Multiplicative separability implies additive energies

A method is size consistent if the energy it gives for two non-interacting fragments A and B, treated as one system, equals the sum of the energies it gives for A and for B separately. A wave function is multiplicatively separable if it is made from the vacuum by an operator of A times an operator of B. This page proves that a separable wave function has an additive energy, both as an eigenvalue and as an expectation value. It then shows that the coupled-cluster exponential has the product form and that a truncated linear expansion lacks it, and works through both for two distant Be atoms.

1. Premises

P1. Orbitals. The basis is a finite orthonormal set of spin orbitals, each localised on A or on B. The creation and annihilation operators obey

    a_i a†_j + a†_j a_i = δ_ij,    a_i a_j + a_j a_i = 0,    a†_i a†_j + a†_j a†_i = 0.    (1)

The vacuum |vac⟩ is the normalised state with no electrons. A string is a product of creators and annihilators. An "operator of A" is a linear combination of strings whose indices all belong to A. It is number-conserving if each string has as many creators as annihilators. The same terms are used for B.

P2. Hamiltonian. The Hamiltonian is non-relativistic and the nuclei are fixed. The fragments are infinitely far apart, by which we mean that three kinds of term are zero: integrals containing orbitals of both fragments, the attraction of electrons on one fragment to the nuclei of the other, and the repulsion between the two sets of nuclei. Then

    H = H_A + H_B,
    H_A = k_A + Σ h_ij a†_i a_j + ½ Σ (ij|kl) a†_i a†_k a_l a_j,    (2)

with all indices in A, and likewise for H_B. Here k_A is a constant, h_ij is a one-electron integral, and (ij|kl) is a two-electron integral with i, j belonging to electron 1 and k, l to electron 2. Both H_A and H_B are Hermitian and number-conserving, so H conserves the electron count of each fragment.

P3. Wave operators. The fragments hold fixed numbers of electrons, N_A and N_B. A wave operator W_A is a linear combination of strings of N_A creators of A, and W_B is one of strings of N_B creators of B. The fragment states, both taken to be non-zero, and the product state are

    |ψ_A⟩ = W_A|vac⟩,    |ψ_B⟩ = W_B|vac⟩,
    |Ψ⟩ = |ψ_A ψ_B⟩ = W_A W_B|vac⟩.    (3)

The product state is antisymmetric in all electrons, because it is built from operators that obey (1). None of these states needs to be normalised.

2. Which operators commute

An index of A never equals an index of B, so by (1) every elementary operator of A anticommutes with every elementary operator of B. Take a string X_A of length m and a string Y_B of length m′. Moving Y_B through X_A takes m·m′ exchanges, each with a minus sign:

    X_A Y_B = (−1)^(m·m′) Y_B X_A.    (4)

A number-conserving operator consists of strings of even length. It therefore commutes with every operator of the other fragment. In particular H_A commutes with H_B and W_B, and H_B commutes with W_A. For the wave operators themselves, (4) gives

    W_A W_B = σ W_B W_A,    σ = (−1)^(N_A·N_B).    (5)

They commute if at least one fragment has an even number of electrons, and they anticommute if both numbers are odd. We carry σ along, so that both cases are covered.

3. Two rules for product states

The first rule says that a fragment operator acts on its own factor. Let O_A be a number-conserving operator of A. Then O_A|ψ_A⟩ is again a state of N_A electrons on A, so it can be written W′_A|vac⟩ with a new wave operator W′_A. Use (5), commute O_A past W_B, and use (5) again:

    O_A W_A W_B|vac⟩ = σ O_A W_B W_A|vac⟩
                     = σ W_B O_A W_A|vac⟩
                     = σ W_B W′_A|vac⟩
                     = σ² W′_A W_B|vac⟩.

Since σ² = 1, the sign drops out. A number-conserving operator O_B commutes with W_A and so reaches W_B|vac⟩ directly. Hence

    O_A|ψ_A ψ_B⟩ = |(O_A ψ_A) ψ_B⟩,    O_B|ψ_A ψ_B⟩ = |ψ_A (O_B ψ_B)⟩.    (6)

The second rule says that overlaps factorise. Let |ξ_A⟩ = U_A|vac⟩ and |ξ_B⟩ = U_B|vac⟩ be two further fragment states with N_A and N_B electrons. Then

    ⟨ξ_A ξ_B|ψ_A ψ_B⟩ = ⟨vac|U_B† (U_A† W_A) W_B|vac⟩.

The operator in parentheses has N_A annihilators and N_A creators. It is thus a number-conserving operator of A and can be moved to the right of W_B. Acting there on the vacuum it gives a state with no electrons, which is a multiple of |vac⟩. Projection on ⟨vac| shows that the multiple is ⟨ξ_A|ψ_A⟩. What remains is ⟨vac|U_B† W_B|vac⟩, so

    ⟨ξ_A ξ_B|ψ_A ψ_B⟩ = ⟨ξ_A|ψ_A⟩ ⟨ξ_B|ψ_B⟩.    (7)

4. Additivity of the eigenvalue

Suppose that the fragment states are eigenstates, H_A|ψ_A⟩ = E_A|ψ_A⟩ and H_B|ψ_B⟩ = E_B|ψ_B⟩. Apply (6) to each part of H:

    H|Ψ⟩ = |(H_A ψ_A) ψ_B⟩ + |ψ_A (H_B ψ_B)⟩ = (E_A + E_B)|Ψ⟩.    (8)

By (7) the product state is non-zero, so it is an eigenstate with eigenvalue E_A + E_B.

Every determinant with N_A electrons on A and N_B on B is, up to a sign, a product of two fragment determinants. The products of fragment eigenstates therefore span all states with these electron counts. Every eigenvalue with these counts is a sum of two fragment eigenvalues, and the lowest is the sum of the two lowest.

5. Additivity of the expectation value

Now let ψ_A and ψ_B be arbitrary, and define the fragment energies as expectation values:

    E_A = ⟨ψ_A|H_A|ψ_A⟩ / ⟨ψ_A|ψ_A⟩,    E_B = ⟨ψ_B|H_B|ψ_B⟩ / ⟨ψ_B|ψ_B⟩.

Rules (6) and (7) give

    ⟨Ψ|Ψ⟩ = ⟨ψ_A|ψ_A⟩ ⟨ψ_B|ψ_B⟩,
    ⟨Ψ|H_A|Ψ⟩ = ⟨ψ_A|H_A|ψ_A⟩ ⟨ψ_B|ψ_B⟩,
    ⟨Ψ|H_B|Ψ⟩ = ⟨ψ_A|ψ_A⟩ ⟨ψ_B|H_B|ψ_B⟩.

Add the last two lines and divide by the first. In each term the norm of the other fragment cancels, leaving

    ⟨Ψ|H|Ψ⟩ / ⟨Ψ|Ψ⟩ = E_A + E_B.    (9)

Equations (8) and (9) are the result, valid under P1 to P3. No eigenvalue equation was used for (9), so it holds for approximate fragment states as well.

6. The exponential has the product form

Choose a normalised reference determinant for each fragment, φ_A and φ_B, and take |Φ⟩ = |φ_A φ_B⟩ as the reference of the pair. An excitation operator τ_μ of A replaces some occupied spin orbitals of φ_A by equally many unoccupied ones of A. The number replaced is its rank. The determinants τ_μ φ_A, together with φ_A, form an orthonormal basis for N_A electrons on A. The operators τ_ν do the same for B. The cluster operators are

    T_A = Σ t_μ τ_μ,    T_B = Σ t_ν τ_ν,

where the sums run over all ranks up to a chosen limit n. The case n = 2 is coupled cluster with singles and doubles (CCSD).

Both cluster operators are number-conserving, so they commute by (4). For commuting operators the exponential of a sum is the product of the exponentials. With (6),

    exp(T_A + T_B)|Φ⟩ = exp(T_A) exp(T_B)|Φ⟩ = |(exp(T_A)φ_A) (exp(T_B)φ_B)⟩.    (10)

This has the form (3) for any amplitudes and any n. The simultaneous excitations of both fragments come from the cross terms of the series, the first being T_A T_B in ½(T_A + T_B)². By (9) the expectation value of the energy is additive.

The coupled-cluster energy is defined by projection, so it needs one more step. With T = T_A + T_B, let G = exp(−T) H exp(T). The energy is ⟨Φ|G|Φ⟩, and the amplitude equations require G|Φ⟩ to have no component along any excited determinant of rank up to n. Since T_B commutes with H_A and T_A, its exponentials cancel in the transform of H_A, and the same holds with A and B exchanged:

    G = G_A + G_B,    G_A = exp(−T_A) H_A exp(T_A),    G_B = exp(−T_B) H_B exp(T_B).

Expand in the determinants of A:

    G_A|φ_A⟩ = E_A|φ_A⟩ + Σ r_μ τ_μ|φ_A⟩.

Here E_A is the coupled-cluster energy of A, and the amplitude equations of A say that r_μ = 0 for ranks up to n. With the same expansion for B, rule (6) gives

    G|Φ⟩ = (E_A + E_B)|Φ⟩ + Σ r_μ τ_μ|Φ⟩ + Σ r_ν τ_ν|Φ⟩.    (11)

Projection on Φ gives the energy E_A + E_B. Projection on a determinant excited within one fragment gives that fragment's own amplitude equation. Projection on a determinant that is excited on both fragments, or in which electrons have moved between them, gives zero, since (11) contains no such determinant. The fragment amplitudes, with all interfragment amplitudes set to zero, therefore solve the equations of the pair, and this solution has an additive energy at every n.

7. The linear expansion lacks a term

In configuration interaction (CI) with intermediate normalisation, meaning that the reference has coefficient 1, the fragment states are ψ_A = (1 + C_A)φ_A and ψ_B = (1 + C_B)φ_B. Here C_A = Σ c_μ τ_μ and C_B = Σ c_ν τ_ν, again with ranks up to n. By (6) their product is

    |ψ_A ψ_B⟩ = (1 + C_A + C_B + C_A C_B)|Φ⟩.    (12)

The linear function

    |Ψ_lin⟩ = (1 + C_A + C_B)|Φ⟩    (13)

lacks the term C_A C_B. No other choice of factors turns it into a product. In any product state the coefficient of Φ times that of τ_μ τ_ν Φ equals the coefficient of τ_μ Φ times that of τ_ν Φ. For (13) this would require 0 = c_μ c_ν for all μ and ν, which fails when C_A and C_B are both non-zero.

To find what the missing term does to the energy, measure each fragment's energy from that of its reference, so that ⟨φ_A|H_A|φ_A⟩ = ⟨φ_B|H_B|φ_B⟩ = 0. Call the fragment expectation values on this scale ε_A and ε_B. Write χ_A = C_A φ_A and w_A = ⟨χ_A|χ_A⟩, and likewise for B. Then

    |Ψ_lin⟩ = |ψ_A φ_B⟩ + |φ_A χ_B⟩.

Because φ_B and χ_B are orthogonal, (7) gives the squared norm 1 + w_A + w_B. For the same reason H_A has no matrix element between the two terms. The first term contributes ε_A(1 + w_A) to ⟨Ψ_lin|H_A|Ψ_lin⟩, and the second contributes w_B⟨φ_A|H_A|φ_A⟩ = 0. Treating H_B in the same way, we obtain

    E_lin = [ε_A(1 + w_A) + ε_B(1 + w_B)] / (1 + w_A + w_B)
          = ε_A + ε_B − (ε_A w_B + ε_B w_A) / (1 + w_A + w_B).    (14)

If both ε_A and ε_B are negative, E_lin lies above their sum.

Reoptimising the coefficients for the pair does not close the gap. Let ψ_A and ψ_B be the lowest CI roots of the fragments, and suppose that both are non-degenerate. Consider the space spanned by all products of a determinant from the CI space of A with one from the CI space of B. By (6) and (7), the matrix of H in this space has the products of fragment CI vectors as eigenvectors and the sums of fragment CI energies as eigenvalues. Its lowest eigenvalue is ε_A + ε_B, and (12) is the unique eigenvector for it, up to a factor.

The CI space of the pair, with the same electron counts and total rank up to n, is a subspace of this product space. If the highest ranks present in C_A and C_B add up to more than n, the vector (12) lies outside the subspace. The Rayleigh–Ritz principle then gives a strict inequality for the lowest CI energy of the pair:

    E_CI > ε_A + ε_B.    (15)

For CI with singles and doubles (CISD), this condition is met as soon as both fragment states contain doubles, since a double on A times a double on B is a quadruple.

8. Two distant Be atoms in a 2s2p space

Each atom has a frozen 1s² core, whose energy and mean field are absorbed in the constant and the one-electron integrals of (2). Two valence electrons occupy four real orbitals: 2s, written s, and three 2p orbitals with a common radial function, written x, y, z. Since N_A = N_B = 2, the wave operators commute.

One atom. The configuration 2s² gives a ¹S term, 2s2p gives ¹P and ³P, and 2p² gives ¹S, ³P and ¹D. The atomic Hamiltonian conserves orbital and spin angular momentum, so the two ¹S states form a closed block. Let P_u = a†_u↑ a†_u↓ create an electron pair in orbital u. The two states are

    |s²⟩ = P_s|vac⟩,    |p²⟩ = (P_x + P_y + P_z)|vac⟩/√3.

We take |s²⟩ as the reference. By the Slater–Condon rules, the matrix element between pairs in different orbitals u and v is the exchange integral (uv|uv). Each of the three p pairs thus couples to the s pair through K = (sx|sx), and

    V = ⟨p²|H_A|s²⟩ = (K + K + K)/√3 = K√3.

Each p pair also couples to the other two through (xy|xy). The energy of |p²⟩ above the reference is therefore

    Δ = 2(h_xx − h_ss) + (xx|xx) + 2(xy|xy) − (ss|ss).

We take K and Δ to be positive. With the reference energy as zero, the block has the rows (0, V) and (V, Δ). Its eigenvalues solve ε² − Δε − V² = 0, and the lower one is

    ε = Δ/2 − √(Δ²/4 + V²).    (16)

The operator τ = (P_x + P_y + P_z)P_s†/√3 turns |s²⟩ into |p²⟩. Its square is zero, because the s pair cannot be removed twice. Hence exp(tτ) = 1 + tτ, and for one atom the exponential and linear forms coincide. Applying H_A to |s²⟩ + t|p²⟩ gives Vt|s²⟩ + (V + Δt)|p²⟩. Applying 1 − tτ to this gives the coupled-cluster energy and amplitude equation:

    ε = Vt,    V + Δt − Vt² = 0.    (17)

The negative root t = ε/V reproduces (16). For one atom, CCSD, CISD and full CI thus agree. For an arbitrary trial amplitude θ in place of t, the expectation value is

    e(θ) = (2Vθ + Δθ²) / (1 + θ²).    (18)

Two atoms. By P2, H conserves the electron count and the angular momenta of each atom separately. The reference therefore lies in a closed block of four states, in which both atoms are ¹S, and all energies below refer to this block. In the order |s² s²⟩, |p² s²⟩, |s² p²⟩, |p² p²⟩, rules (6) and (7) give the matrix

          ( 0   V   V   0  )
    M  =  ( V   Δ   0   V  )    (19)
          ( V   0   Δ   V  )
          ( 0   V   V   2Δ )

For a vector (1, c, c, q), symmetric in the two atoms, the eigenvalue problem reads

    2Vc = E,
    V + Δc + Vq = Ec,
    2Vc + 2Δq = Eq.    (20)

The exponential exp(cτ_A + cτ_B) sets q = c². Insert this and E = 2Vc. The second line becomes V + Δc − Vc² = 0, and the third becomes 2c times the same equation. Both are solved by the atomic amplitude c = t of (17). So (1, t, t, t²) is an eigenvector with E = 2ε, as (8) requires.

CISD omits the quadruple |p² p²⟩, which sets q = 0 and removes the third line. The second line becomes V + Δc − 2Vc² = 0. Eliminating c with the first line gives E² − ΔE − 2V² = 0, with the lower root

    E_CI = Δ/2 − √(Δ²/4 + 2V²).    (21)

Comparing the two amplitude equations shows where additivity is lost. The right side Ec = 2Vc² of the second line contains a term Vc² from each atom. In the product state, Vq = Vc² cancels the term that belongs to the other atom. In CISD that term remains, and the amplitude on one atom depends on the presence of the other although they do not interact. Expanding the square roots in V/Δ gives

    2ε = −2V²/Δ + 2V⁴/Δ³ − …,    E_CI = −2V²/Δ + 4V⁴/Δ³ − …,

so the difference E_CI − 2ε begins at fourth order, with 2V⁴/Δ³.

If the atomic coefficient t is kept in the linear function, then w_A = w_B = t², and (14) gives

    E_lin = 2ε(1 + t²) / (1 + 2t²).    (22)

9. Numerical illustration

We assume the round model parameters K = 2 eV and Δ = 9 eV. The numbers that follow belong to this model of the Be valence shell. The coupling is V = 3.464 eV, the atomic correlation energy is ε = -1.1789 eV, and the amplitude is t = −0.3403.

To illustrate (9) with a state that is not an eigenstate, we also use the trial amplitude θ = −V/Δ = −0.3849, which solves (17) with the quadratic term dropped. In the table, the column "sum" is twice the atomic energy from (16), (17) or (18). The column "pair" is obtained from the matrix (19), by diagonalisation, by coupled-cluster projection or as an expectation value. Energies are in eV, measured from the reference.

    Wave function of the pair        sum        pair      pair/sum
    Full CI                          -2.3578    -2.3578   1.0000
    CCSD                             -2.3578    -2.3578   1.0000
    Trial product (1, θ, θ, θ²)      -2.3226    -2.3226   1.0000
    Linear function (1, t, t, 0)     -2.3578    -2.1361   0.9060
    CISD (1, c, c, 0)                -2.3578    -2.1521   0.9127

The first three rows are product states, and their energies are additive. The trial product lies 0.0352 eV above full CI and is additive nonetheless, because (9) depends on the form of the wave function and not on its accuracy.

The last two rows lack the term C_A C_B and agree with (22) and (21). In the normalised full CI state the missing quadruple has the weight t⁴/(1 + t²)² = 1.08 %. Deleting it raises the energy by 0.222 eV. Reoptimising changes the coefficient from t to c = ½ E_CI/V = −0.3106 and lowers the error to 0.206 eV, which is still positive, in accord with (15). In this model CISD thus misses 8.73 % of the correlation energy of the two atoms, while it recovers all of it for either atom alone.

Only the product states keep the ratio pair/sum at 1 when $K$ is varied at fixed Δ = 9 eV. The curves for CISD, from (21), and for the linear function, from (22), start from 1 at weak coupling and fall steadily as the missing quadruple gains weight. CISD stays only slightly above the linear function, so reoptimising the coefficient recovers little of the loss over the whole range shown.

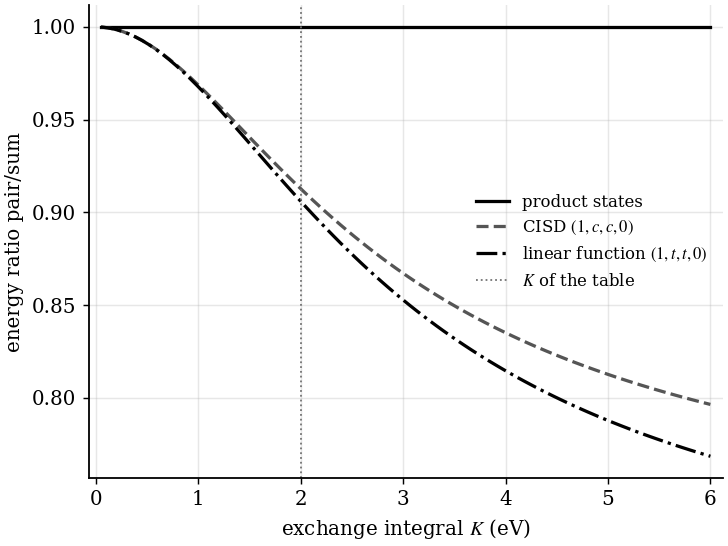

